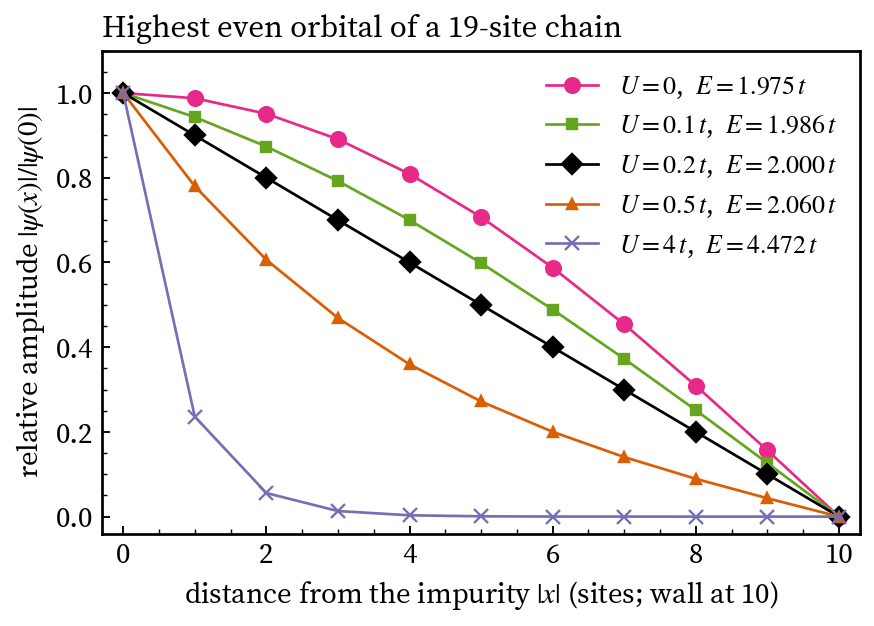

**Figure 1.** Highest even-parity orbital of a 19-site tight-binding chain with hopping $t$, hard walls at $x=\pm10$ and a repulsive site energy $U$ at $x=0$. Amplitude moduli are scaled to the central site; the sign of $\psi$ alternates from site to site. Energies $E$ are exact for one electron without interactions. Lines guide the eye.

We follow an electron in the highest even orbital as the impurity is strengthened. The curvature of its profile $f(x)=|\psi(x)|/|\psi(0)|$ shows where its energy lies relative to the top of the infinite-chain band, $2t$. Between impurity and wall,

$$f(x+1)+f(x-1)-2f(x)=\left(\frac{E}{t}-2\right)f(x).$$

The magenta and green profiles arch upward, so the electron is still inside the band; the orange and blue ones sag, so it has left. The straight black profile marks the exit. At the impurity site, $E=U+2t f(1)$, and setting $E=2t$ gives $U=2t[1-f(1)]$: the threshold is twice the drop between the first two black diamonds, in units of $t$. Because a straight line must reach zero at the wall, this drop is the inverse of the distance to the wall. The threshold therefore vanishes in an infinite chain, where any $U>0$ expels a state.

Expulsion precedes strong localization. Squaring and summing the black amplitudes over both sides gives a total weight of 6.7 relative to the central site, so at threshold the electron is found on the impurity with a probability of only $1/6.7\approx15\%$. At $U=4t$, each nearest neighbour carries about $0.24^2\approx0.06$ of the central weight, and more distant sites add little. The probability on the impurity is then roughly $1/(1+2\times0.06)\approx0.9$. The electron now occupies the very site whose energy was raised, bound there by repulsion because the band offers no states at its energy.